Finding the free mismatch of a semipolar AlGaN film from two lattice readings

An AlₓGa₁₋ₓN film with x = 0.2 grows coherently on (10-11) GaN. Two readings compare its lattice with that of the substrate. They are made for this exercise and rounded as data are:

• relative difference in (10-11) plane spacing, η = (d_film − d_sub)/d_sub = −0.996 %, standard error 0.010 %
• tilt of the film's c-plane normal from the substrate's, ψ = 6.94 mrad, standard error 0.08 mrad

ψ is positive when the film's c-plane normal leans towards the film normal n. Wanted are the two mismatch strains of the free film, e_m in the basal plane and e_c along c, and then the strain the film carries.

1. Model and conventions

The film is uniform, wide and linearly elastic, its top face is free, and the substrate is unstrained. All strains and rotations are kept to first order.

The axes belong to the crystal: z lies along c, x along the basal projection of n, and y in the interface. With θ the angle between c and n, write s = sin θ and q = cos θ. Then

n = (s, 0, q),  t = (q, 0, −s),

where t is the interface direction in the plane of c and n. The reciprocal vector of (10-11) has length 2/(√3 a) in the basal plane and 1/c along z, so

tan θ = 2c/(√3 a).

The assumed substrate ratio c/a = 1.63 gives θ = 62.02°. Below, κ = q/s = cot θ.

The model film is assigned the elastic constants of GaN: C11 = 390 GPa, C33 = 398 GPa and C44 = 105 GPa (compiled values, Oses 2018), together with the assumed C12 = 140 GPa and C13 = 100 GPa. All numerical results are therefore the model's.

The full mismatch tensor e0 is the strain that would turn the free film lattice into the substrate lattice in all three directions. In the crystal axes it is diagonal:

e0 = diag(e_m, e_m, e_c),
e_m = (a_sub − a_film)/a_film,  e_c = (c_sub − c_film)/c_film.

A positive value means that the free film is smaller than the substrate.

2. Coherence fixes the form of the strain

Let H be the displacement gradient that takes the free film to its actual state. Coherence requires H r = e0 r for every vector r in the interface. The difference H − e0 thus gives zero on all vectors perpendicular to n, and such a matrix has the form b nᵀ with one unknown vector b. The strain is the symmetric part of H:

ε = e0 + ½(b nᵀ + n bᵀ).

Relative to the substrate, a film lattice vector is r_film = (1 + b nᵀ) r_sub. Hence b is the offset between the two lattices, and diffraction can read it without knowledge of e0.

3. What the two readings measure

A reciprocal vector g keeps its product with the lattice vectors, g_film·r_film = g_sub·r_sub. To first order this gives

g_film = g_sub − n (b·g_sub).

For g along n the length changes by the factor 1 − b·n and the spacing by 1 + b·n. For g along z the change has the x component −s b_z times the length of g, which is a tilt towards n. Therefore

η = s b_x + q b_z,  ψ = −s b_z,

and, solved for b,

b_z = −ψ/s,  b_x = (η + κψ)/s.

4. Force balance

The free face carries no traction, and in a uniform film this holds at every depth: (C:ε) n = 0. Inserting ε gives

K b = −(C:e0) n,  K_ik = C_ijkl n_j n_l,

with summation over repeated indices. The stress C:e0 is diagonal in the crystal axes. Its xx and zz components are

S_x = (C11 + C12) e_m + C13 e_c,
S_z = 2 C13 e_m + C33 e_c.

The needed elements of K are

K_xx = C11 s² + C44 q²,
K_zz = C44 s² + C33 q²,
K_xz = (C13 + C44) s q.

The y equation is K_yy b_y = 0 with K_yy > 0, so b_y = 0. The other two are

K_xx b_x + K_xz b_z = −s S_x,
K_xz b_x + K_zz b_z = −q S_z.

5. Inversion

The usual direction is from e0 to b. Here b is known, and no inverse of K is needed. Define

P = C11 + C12,  M = C13 + C44,
G = C11 + C44 κ²,  L = C44/κ + (C33 − M) κ.

Substituting b from section 3 and dividing the two equations by s and q gives

S_x = −G η − κ(G − M) ψ,
S_z = −M η + L ψ.

The definitions of S_x and S_z are two linear equations for the mismatch. Their determinant is D = P C33 − 2 C13², which is positive because the elastic energy of any strain diag(e_m, e_m, e_c) other than zero is positive. Thus

e_m = (C33 S_x − C13 S_z)/D,
e_c = (P S_z − 2 C13 S_x)/D.

The readings give b_x = −0.710 % and b_z = −0.786 %, then S_x = 3.39 GPa and S_z = 4.12 GPa, and finally

e_m = 0.490 %,  e_c = 0.790 %.

Putting these two values into the force balance of section 4 and solving for b returns η and ψ.

The inversion needs both s and q to differ from zero. At θ = 0 the force balance gives b = (0, 0, −S_z/C33), and at θ = π/2 it gives b = (−S_x/C11, 0, 0). In both cases ψ = 0, and η alone fixes one combination of e_m and e_c. The inclined plane supplies the second equation.

Further reflections add no third equation for the model. Every shift of a reciprocal vector follows from the same b, whose two nonzero components are already known. Such reflections can test coherence, but they cannot determine an elastic constant as well.

6. Errors of the readings

With the elastic constants and c/a held fixed, the mismatch is linear in the data:

δe_m = A_η δη + A_ψ δψ,
δe_c = B_η δη + B_ψ δψ.

The coefficients follow from section 5:

A_η = −(C33 G − C13 M)/D = −0.767
A_ψ = −[C33 κ(G − M) + C13 L]/D = −0.395
B_η = −(P M − 2 C13 G)/D = −0.129
B_ψ = [P L + 2 C13 κ(G − M)]/D = 0.953

Let the reading errors be independent, with zero mean and standard deviations σ_η and σ_ψ (in radians). Squaring and averaging gives

σ_m² = A_η² σ_η² + A_ψ² σ_ψ²,
σ_c² = B_η² σ_η² + B_ψ² σ_ψ²,
cov = A_η B_η σ_η² + A_ψ B_ψ σ_ψ².

The results are σ_m = 0.0083 % and σ_c = 0.0077 %, with correlation coefficient cov/(σ_m σ_c) = −0.22. The spacing reading contributes the larger part of σ_m, the tilt reading the larger part of σ_c.

The difference of the two mismatches needs the covariance:

σ²(e_c − e_m) = σ_m² + σ_c² − 2 cov.

This gives e_c − e_m = 0.300 ± 0.013 %, more than ten standard errors from zero. To first order the free film has c/a lower than the substrate's by this fraction. A single scalar mismatch would not describe it.

7. Errors of the assumed elastic constants

Now hold η and ψ, and therefore b, fixed and vary C12 in the force balance. It enters through S_x, so P δe_m + C13 δe_c = −e_m δC12 and 2 C13 δe_m + C33 δe_c = 0. The solution is

δe_m = −C33 e_m δC12/D,
δe_c = 2 C13 e_m δC12/D.

C13 enters through S_x, S_z and K_xz. Collecting its terms leaves the strains of the actual film on the right-hand side:

P δe_m + C13 δe_c = −ε_zz δC13,
2 C13 δe_m + C33 δe_c = −(ε_xx + ε_yy) δC13,

with ε_zz = e_c − κψ and ε_xx + ε_yy = 2e_m + η + κψ. Solving,

δe_m = −[C33 ε_zz − C13(ε_xx + ε_yy)] δC13/D,
δe_c = −[P(ε_xx + ε_yy) − 2 C13 ε_zz] δC13/D.

For an assumed rise of 10 GPa in one constant at a time, the shifts are

• C12: δe_m = -0.0102 %, δe_c = 0.0051 %
• C13: δe_m = -0.0069 %, δe_c = -0.0054 %

The shift of e_m due to C12 exceeds σ_m. Better readings alone would not remove it.

8. The strain in the film and its shear

Projecting ε on n, t and y gives

ε_nn = s² e_m + q² e_c + η = -0.440 %
ε_tt = q² e_m + s² e_c = 0.724 %
ε_yy = e_m = 0.490 %
ε_nt = s q (e_m − e_c) + ½ b·t = 0.0561 %

The film is stretched along both interface directions, by different amounts, and compressed along n. The last entry is the tensor shear in the plane of c and n; the engineering shear is twice as large.

Its origin shows when b is eliminated through K:

ε_nt = ½ s q { 2(e_m − e_c) − [(K_zz + s² M) S_x − (K_xx + q² M) S_z]/(K_xx K_zz − K_xz²) }.

The prefactor s q removes the shear at θ = 0 and at θ = π/2. At any angle between them the shear is absent only if the brace happens to vanish.

The tensor shear ε_nt is plotted against θ, with the mismatch held at e_m = 0.490 % and e_c = 0.790 % and the elastic constants at the values of section 1. Between the two end points it changes sign once, from negative at smaller angles to positive at larger ones. The (10-11) plane lies on the positive side.

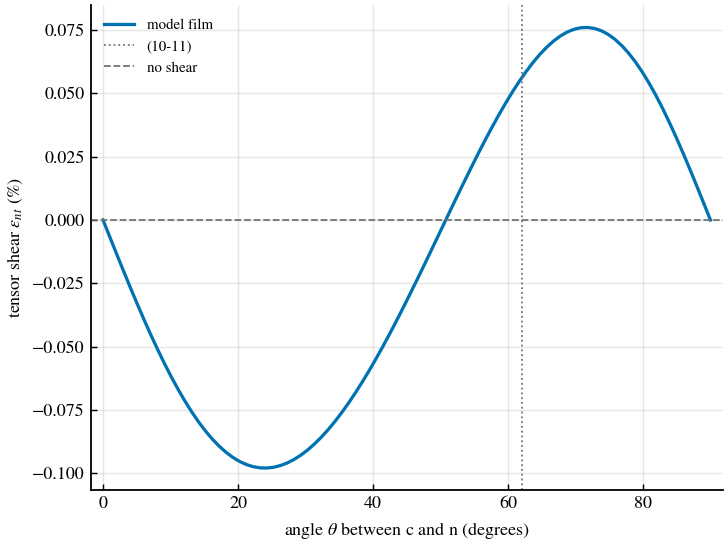

For its error, use b·t = κη + ψ/s² and go back to the readings:

δε_nt = [s q (A_η − B_η) + κ/2] δη + [s q (A_ψ − B_ψ) + 1/(2s²)] δψ.

The standard error from the readings is 6.6 × 10⁻⁴ %. Propagating σ_m and σ_c as if they were independent, and leaving out the error of b·t, would give 0.0047 %, which is larger. The errors of the mismatch and of b share their source and largely cancel in the shear.

The elastic constants do not share in this cancellation. At fixed readings they shift the shear by s q (δe_m − δe_c). The assumed rise of 10 GPa gives −0.0064 % for C12 and −6.4 × 10⁻⁴ % for C13. The C12 shift exceeds the error from the readings. Even the sum of both shifts, taken without sign, and three standard errors of the readings stays below ε_nt. Within these errors the model film carries a nonzero shear.